Dear colleague,

Two successive finite strains combine through the product of their deformation gradients, and the rule for each strain measure follows from that product. I derive the rules for the Green--Lagrange and the Hencky strain and then apply them to your copper plate, which is rolled in one direction, turned, and rolled again.

\section*{Premises and conventions}

Each step is a homogeneous deformation. Step 1 maps a material line element $d\mathbf X$ of the initial body to $F_1\,d\mathbf X$, and step 2 maps the result to $F_2F_1\,d\mathbf X$. Hence
\begin{equation}
F=F_2F_1,\qquad \det F_1>0,\quad \det F_2>0 .
\label{eq:F}
\end{equation}
The later step stands on the left. All matrices are real and refer to one orthonormal frame, $I$ is the unit matrix, and $[A,B]=AB-BA$.

By the polar decomposition theorem, a matrix with positive determinant has a unique factorisation $F=RU$ with $R$ a rotation and $U$ symmetric and positive definite. The strain measures are
\begin{equation}
C=F^{T}F=U^2,\qquad E=\tfrac12(C-I),\qquad H=\ln U=\tfrac12\ln C .
\label{eq:measures}
\end{equation}
The logarithm of a symmetric positive definite matrix keeps the eigenvectors and takes the natural logarithm of each eigenvalue. The measures $E_1,H_1$ belong to $F_1$. The measures $E_2,H_2$ belong to $F_2$, so their reference state is the body as step 1 left it.

\section*{Green--Lagrange strain}

Inserting \eqref{eq:F} into the definition of $E$ and using $F_2^{T}F_2=I+2E_2$ gives
\begin{align}
E&=\tfrac12\left(F_1^{T}F_2^{T}F_2F_1-I\right)\nonumber\\
 &=\tfrac12\left(F_1^{T}F_1-I\right)+F_1^{T}E_2F_1\nonumber\\
 &=E_1+F_1^{T}E_2F_1 .
\label{eq:E}
\end{align}
No smallness was used, and $F_1$ and $F_2$ may contain rotations. The factors $F_1$ refer the second strain back to the initial line elements: for $d\mathbf x=F_1d\mathbf X$, one has $d\mathbf x^{T}E_2\,d\mathbf x=d\mathbf X^{T}F_1^{T}E_2F_1\,d\mathbf X$.

Even two stretches along one common axis do not add in this measure. Along that axis $F_1^2=1+2E_1$, and \eqref{eq:E} becomes $E=E_1+E_2+2E_1E_2$.

\section*{Hencky strain: reduction to pure stretches}

Let $F_1=R_1U_1$ and $F_2=R_2U_2$. Inserting $R_1R_1^{T}=I$ gives
\begin{equation}
F=R_2U_2R_1U_1=R_2R_1\left(R_1^{T}U_2R_1\right)U_1 .
\label{eq:reduce}
\end{equation}
The bracket is a pure stretch with Hencky strain $R_1^{T}H_2R_1$. The rotation $R_2R_1$ on the left cancels in $F^{T}F$ and so leaves $U$ unchanged. It is therefore enough to treat two pure stretches,
\begin{equation}
F=e^{H_2}e^{H_1},\qquad C=e^{H_1}e^{2H_2}e^{H_1},
\label{eq:pure}
\end{equation}
with $H_1$ and $H_2$ symmetric. In the general case $H_2$ is replaced by $R_1^{T}H_2R_1$, and the rotation found below is multiplied from the left by $R_2R_1$.

One part of the strain adds in every case. Since $\det F=\det F_2\det F_1$ and $\ln\det U=\mathrm{tr}\ln U$,
\begin{equation}
\mathrm{tr}\ln U=\mathrm{tr}\,H_1+\mathrm{tr}\,H_2 .
\label{eq:trace}
\end{equation}
This is the logarithm of the total volume ratio.

\section*{Coaxial stretches}

Suppose $[H_1,H_2]=0$. Two commuting symmetric matrices have a common orthonormal eigenbasis, and in this basis the exponentials multiply entry by entry. Therefore
\begin{equation}
F=e^{H_2}e^{H_1}=e^{H_1+H_2}.
\end{equation}
This matrix is symmetric and positive definite. By uniqueness of the polar decomposition it is $U$ itself, so
\begin{equation}
\ln U=H_1+H_2,\qquad R=I .
\label{eq:coax}
\end{equation}

The converse also holds. If $\ln U=H_1+H_2$, then $C=e^{2H_1+2H_2}$, while \eqref{eq:pure} and the cyclic property of the trace give $\mathrm{tr}\,C=\mathrm{tr}(e^{2H_1}e^{2H_2})$. The Golden--Thompson inequality states $\mathrm{tr}\,e^{A+B}\le\mathrm{tr}(e^{A}e^{B})$ for symmetric $A,B$, with equality if and only if $A$ and $B$ commute. Here equality holds, so $H_1$ and $H_2$ commute. Hencky strains of pure stretches add precisely when the stretches are coaxial.

\section*{Non-coaxial stretches: which orders occur}

Introduce a bookkeeping parameter $\varepsilon$ by writing $\varepsilon H_1$, $\varepsilon H_2$ for $H_1$, $H_2$. The matrix $C(\varepsilon)$ is a convergent power series in $\varepsilon$ with $C(0)=I$. Hence $\ln U=\frac12\ln C$ and $R=F\,e^{-\ln U}$ have power series about $\varepsilon=0$.

Reversing the sign of $\varepsilon$ gives
\begin{equation}
F(-\varepsilon)=e^{-\varepsilon H_2}e^{-\varepsilon H_1}
=\left(e^{\varepsilon H_1}e^{\varepsilon H_2}\right)^{-1}
=\left(F(\varepsilon)^{T}\right)^{-1}.
\end{equation}
With $F=RU$ one has $F^{T}=UR^{T}$ and $(F^{T})^{-1}=RU^{-1}$. Uniqueness of the polar decomposition then requires
\begin{equation}
R(-\varepsilon)=R(\varepsilon),\qquad U(-\varepsilon)=U(\varepsilon)^{-1}.
\label{eq:parity}
\end{equation}
So $\ln U$ contains odd orders and $R$ contains even orders. In particular, $\ln U$ has no second-order term.

\section*{The stretch to third order}

By \eqref{eq:parity} we may write $\ln U=\varepsilon S+\varepsilon^3Q+O(\varepsilon^5)$. At first order $C=I+2\varepsilon(H_1+H_2)+\dots$, so $S=H_1+H_2$. To find $Q$, compare the third-order terms of the two expressions for $C$. The product in \eqref{eq:pure} gives
\begin{align}
&\tfrac43H_1^3+H_1^2H_2+2H_1H_2H_1+H_2H_1^2\nonumber\\
&\quad+2H_1H_2^2+2H_2^2H_1+\tfrac43H_2^3 ,
\label{eq:left}
\end{align}
whereas $e^{2\ln U}$ gives $2Q+\frac43(H_1+H_2)^3$, that is,
\begin{align}
&2Q+\tfrac43\left(H_1^3+H_1^2H_2+H_1H_2H_1+H_2H_1^2\right)\nonumber\\
&\quad+\tfrac43\left(H_1H_2^2+H_2H_1H_2+H_2^2H_1+H_2^3\right).
\label{eq:right}
\end{align}
The cubes cancel, and the remainder is
\begin{align}
2Q={}&-\tfrac13\left(H_1^2H_2-2H_1H_2H_1+H_2H_1^2\right)\nonumber\\
&+\tfrac23\left(H_2^2H_1-2H_2H_1H_2+H_1H_2^2\right).
\end{align}
The brackets are the double commutators $[H_1,[H_1,H_2]]$ and $[H_2,[H_2,H_1]]$. Setting $\varepsilon=1$,
\begin{equation}
\ln U=H_1+H_2-\tfrac16[H_1,[H_1,H_2]]+\tfrac13[H_2,[H_2,H_1]]+O(5),
\label{eq:lnU}
\end{equation}
where $O(n)$ collects terms of order $n$ and higher in the two strains together.

\section*{The rotation to second order}

For $R=FU^{-1}$ we need, through second order,
\begin{align}
F&=I+S+\tfrac12H_2^2+H_2H_1+\tfrac12H_1^2+\dots,\\
U^{-1}&=I-S+\tfrac12S^2+\dots .
\end{align}
The first-order terms of the product cancel. The second-order terms are
\begin{equation}
\tfrac12H_2^2+H_2H_1+\tfrac12H_1^2-S^2+\tfrac12S^2
=\tfrac12\left(H_2H_1-H_1H_2\right),
\end{equation}
because $S^2=H_1^2+H_1H_2+H_2H_1+H_2^2$. The third order is absent by \eqref{eq:parity}, and therefore
\begin{equation}
R=I+\tfrac12[H_2,H_1]+O(4).
\label{eq:R}
\end{equation}
The commutator of two symmetric matrices is antisymmetric, as a small rotation requires. Two pure stretches thus produce a rotation one order before they disturb the additivity of the Hencky strains.

If the order of the steps is reversed, the gradient becomes $e^{H_1}e^{H_2}=F^{T}=R^{T}(RUR^{T})$. The rotation is inverted, and the new right stretch is $RUR^{T}$. It has the same principal stretches as $U$, with axes turned by $R$.

\section*{Two rolling passes at an angle}

I model each pass as a homogeneous pure stretch: the plate lengthens along the rolling direction, keeps its width, and keeps its volume. The frame turns with the plate when you turn it between passes, so that handling contributes no factor to $F$. Let $\mathbf e_1$ be the first rolling direction, $\mathbf e_3$ the plate normal, and $\mathbf n=\cos\varphi\,\mathbf e_1+\sin\varphi\,\mathbf e_2$ the second rolling direction, marked on the plate after the first pass. If pass $i$ removes the fraction $r_i$ of the current thickness, then
\begin{align}
H_1&=h_1(\mathbf e_1\mathbf e_1^{T}-\mathbf e_3\mathbf e_3^{T}),\qquad
H_2=h_2(\mathbf n\mathbf n^{T}-\mathbf e_3\mathbf e_3^{T}),\nonumber\\
h_i&=-\ln(1-r_i).
\label{eq:rolling}
\end{align}
The normal is a common eigenvector, so the thickness strains add: $(\ln U)_{33}=-(h_1+h_2)$. In the plane,
\begin{equation}
\tfrac12[H_2,H_1]=\tfrac14h_1h_2\sin2\varphi\;J,\qquad
J=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.
\label{eq:phi}
\end{equation}
For given reductions and $0\le\varphi\le\pi/2$ this leading rotation is largest at $\varphi=\pi/4$, which is your change of direction.

For $\varphi=\pi/4$ the in-plane problem can be solved in closed form. Define
\begin{equation}
Z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
X=\begin{pmatrix}0&1\\1&0\end{pmatrix},
\end{equation}
which satisfy $Z^2=X^2=I$ and $XZ=-ZX=J$. The in-plane blocks are $H_1=\frac12h_1(I+Z)$ and $H_2=\frac12h_2(I+X)$. Because $e^{aX}=\cosh a\,I+\sinh a\,X$, and likewise for $Z$,
\begin{align}
F={}&e^{(h_1+h_2)/2}\,e^{h_2X/2}e^{h_1Z/2}\nonumber\\
={}&e^{(h_1+h_2)/2}\left(c_1c_2I+s_1s_2J+s_1c_2Z+c_1s_2X\right),
\label{eq:Fplane}
\end{align}
with $c_i=\cosh(h_i/2)$ and $s_i=\sinh(h_i/2)$.

Let $R=\cos\theta\,I+\sin\theta\,J$. The products $JZ=X$ and $JX=-Z$ are symmetric, so the antisymmetric part of $R^{T}F$ is proportional to $(s_1s_2\cos\theta-c_1c_2\sin\theta)J$. It vanishes for
\begin{equation}
\tan\theta=\tanh\frac{h_1}{2}\,\tanh\frac{h_2}{2}.
\label{eq:theta}
\end{equation}
With $0<\theta<\pi/2$ the symmetric matrix $R^{T}F$ has positive trace and positive determinant. It is thus positive definite and equals $U$. A positive $\theta$ turns $\mathbf e_1$ towards $\mathbf n$, and for small strains $\theta\to h_1h_2/4$, in accord with \eqref{eq:phi}.

For the stretch, use $e^{h_1Z/2}Xe^{h_1Z/2}=X$, which follows from $XZ=-ZX$. Then
\begin{align}
C&=e^{h_1+h_2}\,e^{h_1Z/2}e^{h_2X}e^{h_1Z/2}\nonumber\\
&=e^{h_1+h_2}\left(\cosh h_1\cosh h_2\,I+D\right),\nonumber\\
D&=\sinh h_1\cosh h_2\,Z+\sinh h_2\,X .
\end{align}
The bracket has unit determinant, so its eigenvalues are $e^{\pm\mu}$ with $\mu>0$. Half their sum is
\begin{equation}
\cosh\mu=\cosh h_1\cosh h_2 .
\label{eq:mu}
\end{equation}
Consequently $D$ has eigenvalues $\pm\sinh\mu$, and the logarithm of the bracket has eigenvalues $\pm\mu$ on the same eigenvectors. Hence
\begin{equation}
\ln U=\tfrac12(h_1+h_2)I+\frac{\mu}{2\sinh\mu}\,D .
\label{eq:closed}
\end{equation}
The in-plane principal Hencky strains are $\frac12(h_1+h_2\pm\mu)$. The line of greatest stretch lies at an angle $\psi$ from $\mathbf e_1$ in the initial plate, where the ratio of the $X$ and $Z$ parts of $D$ gives $\tan2\psi=\tanh h_2/\sinh h_1$. Since $F=RU$, the same line ends at $\psi+\theta$.

The series \eqref{eq:lnU} needs the double commutators. From $\tfrac12[Z,X]=-J$, $\tfrac12[Z,J]=-X$ and $\tfrac12[X,J]=Z$ they are $[H_1,[H_1,H_2]]=\frac12h_1^2h_2X$ and $[H_2,[H_2,H_1]]=\frac12h_1h_2^2Z$, so that
\begin{equation}
\ln U=H_1+H_2-\tfrac1{12}h_1^2h_2\,X+\tfrac16h_1h_2^2\,Z+O(5).
\label{eq:third}
\end{equation}

\section*{Numbers for the copper plate}

Take a change of direction of $45^\circ$ and thickness reductions $r_1=0.3$ and $r_2=0.2$. The kinematic model needs no material constant of copper. Equation \eqref{eq:rolling} gives $h_1=0.3567$ and $h_2=0.2231$. The final thickness is 0.560 of the initial one.

The sum of the Hencky strains, the third-order result \eqref{eq:third} and the closed form \eqref{eq:closed} are, in the plane and in this order,
\begin{align}
H_1+H_2&=\begin{pmatrix}0.46825&0.11157\\0.11157&0.11157\end{pmatrix},\nonumber\\
(\ln U)_{\text{third order}}&=\begin{pmatrix}0.47121&0.10921\\0.10921&0.10861\end{pmatrix},\nonumber\\
\ln U&=\begin{pmatrix}0.47115&0.10921\\0.10921&0.10867\end{pmatrix}.
\end{align}
In every entry the commutator terms reduce the deviation from the closed form by more than a factor of ten.

Equation \eqref{eq:mu} gives $\mu=0.4232$, and the principal in-plane Hencky strains are 0.5015 and 0.07831. For the plain sum $H_1+H_2$, the place of $\mu$ is taken by $\sqrt{h_1^2+h_2^2}=0.4207$, which is smaller.

The rotation from \eqref{eq:theta} is $\theta=1.12^\circ$, and the leading term $h_1h_2/4$ gives $1.14^\circ$. The line of greatest stretch starts at $\psi=15.54^\circ$ from the first rolling direction and ends at $16.66^\circ$, turned towards the second.

The thickness reduction $r=r_1=r_2$, taken equal in both passes, is varied in the plot of the rotation $\theta$, with the change of direction held at $45^\circ$. The closed form \eqref{eq:theta} and the leading term $h_1h_2/4$ nearly coincide for light passes. For heavier passes the leading term increasingly overestimates the rotation.

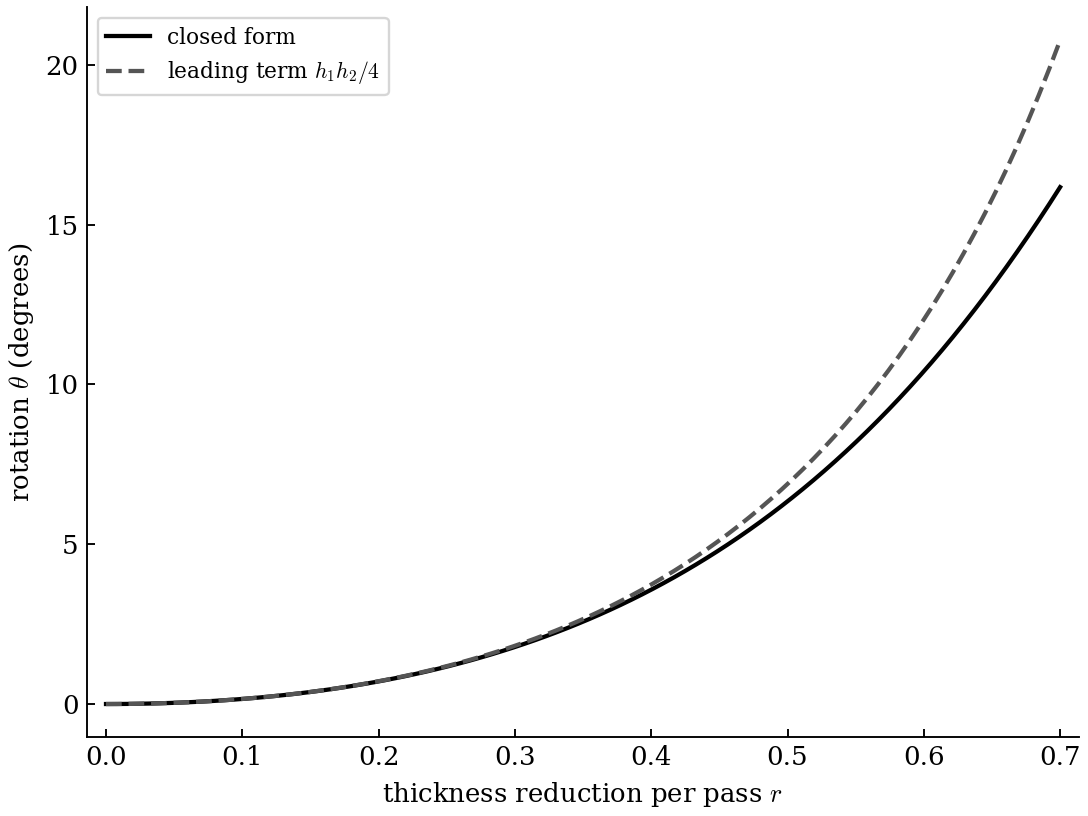

For the Green--Lagrange strain, \eqref{eq:E} gives along $\mathbf e_1$
\begin{equation}
E_{11}=\tfrac12\left(e^{2h_1}-1\right)+\tfrac14e^{2h_1}\left(e^{2h_2}-1\right)=0.8074,
\end{equation}
whereas adding $E_1$ and $E_2$ without the factors $F_1$ would give 0.6610. For this plate, then, combine Green--Lagrange strains with \eqref{eq:E}, and use \eqref{eq:closed} with \eqref{eq:theta} for the Hencky strain and the rotation.

With best regards